# How long until drift spoils my stored weights?

> **Question:** My phase-change memory cells lose conductance as $G\propto t^{-\nu}$. The exponents $\nu$ scatter between cells with standard deviation $\sigma=0.015$. I can accept 12 % weight error, and my reference reading is at $t_0=20$ s. There's no line for my $\sigma$. Can I still get a time from this figure? And should I recalibrate more often or look for more uniform cells?

You can get both answers from the teal line in panel (c).

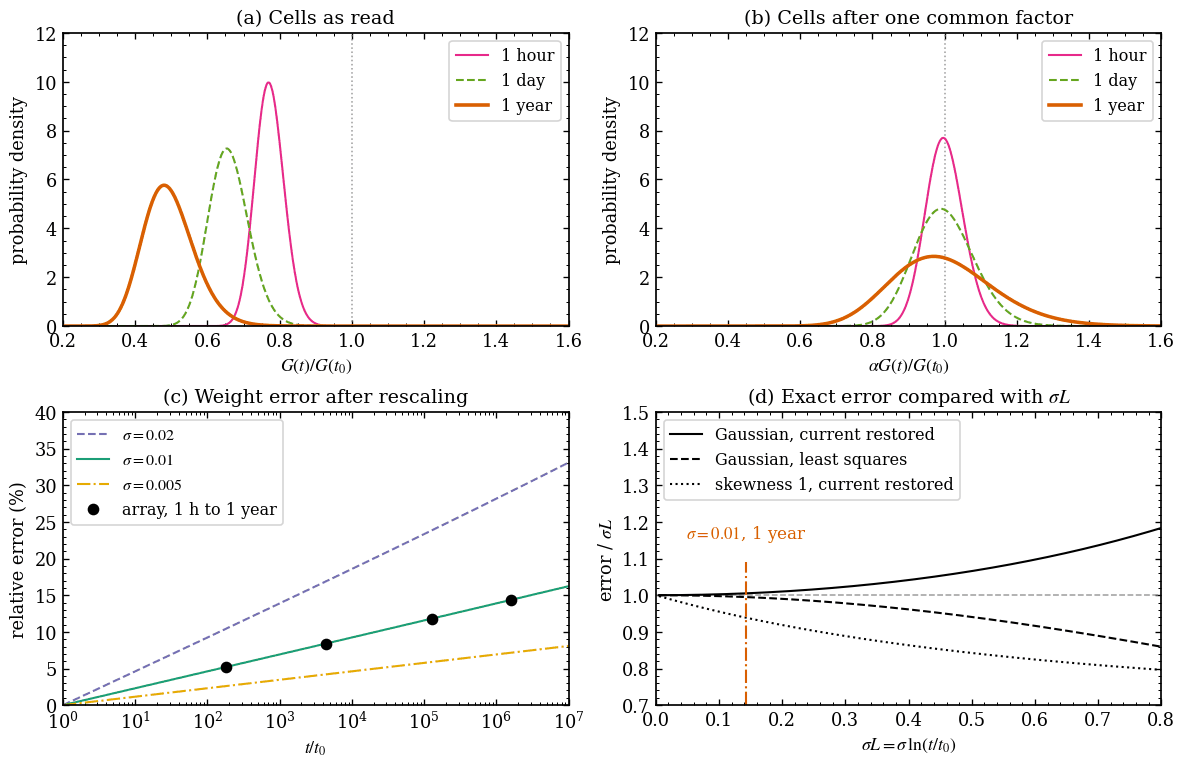

**Why one line is enough.** Each cell's $\ln G$ falls by $\nu\ln(t/t_0)$, so the spread in $\ln G$ grows as $\sigma\ln(t/t_0)$. To leading order, that spread is the relative rms weight error $\varepsilon$:

$$\varepsilon\approx\sigma\ln\frac{t}{t_0}$$

Only $\varepsilon/\sigma$ matters for the time. Your 12 % at $\sigma=0.015$ is therefore reached at the same moment as 8 % at $\sigma=0.01$. Go across from 8 % to the teal line, then down to $t/t_0$. Multiply by 20 s and you should get roughly 17 hours.

**Recalibrate more often?** Compare the orange curves in (a) and (b). One common factor, set at the moment of reading, brings the cells back to around 1, but it stretches their spread along with their mean. The teal line shows the error that such a fresh factor leaves. So do recalibrate before you read: the mean keeps drifting, and an outdated factor can add a large error. But your 17 hours already assume this, and no common factor can undo the distorted ratios between cells. Reprogramming can, though it also restarts the drift.

**More uniform cells?** Suppose you halve $\sigma$ to 0.0075. Your 12 % now corresponds to 16 % on the teal line, close to the right-hand edge. Doubling the allowed logarithm *squares* the time ratio: square the $t/t_0$ you just read, multiply by 20 s, and 17 hours has become more than five years. If you have a choice, put the effort into uniformity.

**How far to trust the time.** Your limit sits at $\sigma\ln(t/t_0)=0.12$ in panel (d). The solid curve, for Gaussian exponents, is almost exactly at 1 there. The dotted curve, for exponents with a tail of fast-drifting cells, is about 5 % lower. That is only 0.6 percentage points of error, but your error grows by just $0.015\ln 10\approx3.5$ points per decade. The gap is worth about 0.17 decade, so the 17 hours stretch by a factor of about 1.5. Quote the error at a given time with some confidence, and the time for a given error only roughly.

These are model calculations, with a simulated array supplying the black dots. They assume that a cell's exponent doesn't depend on its conductance, and they include drift alone. Programming errors and read noise will use up part of your 12 %.

**Now try one yourself:** $\sigma=0.02$, 10 % allowed, same $t_0$. Which height on the teal line do you need, and would the array last an hour?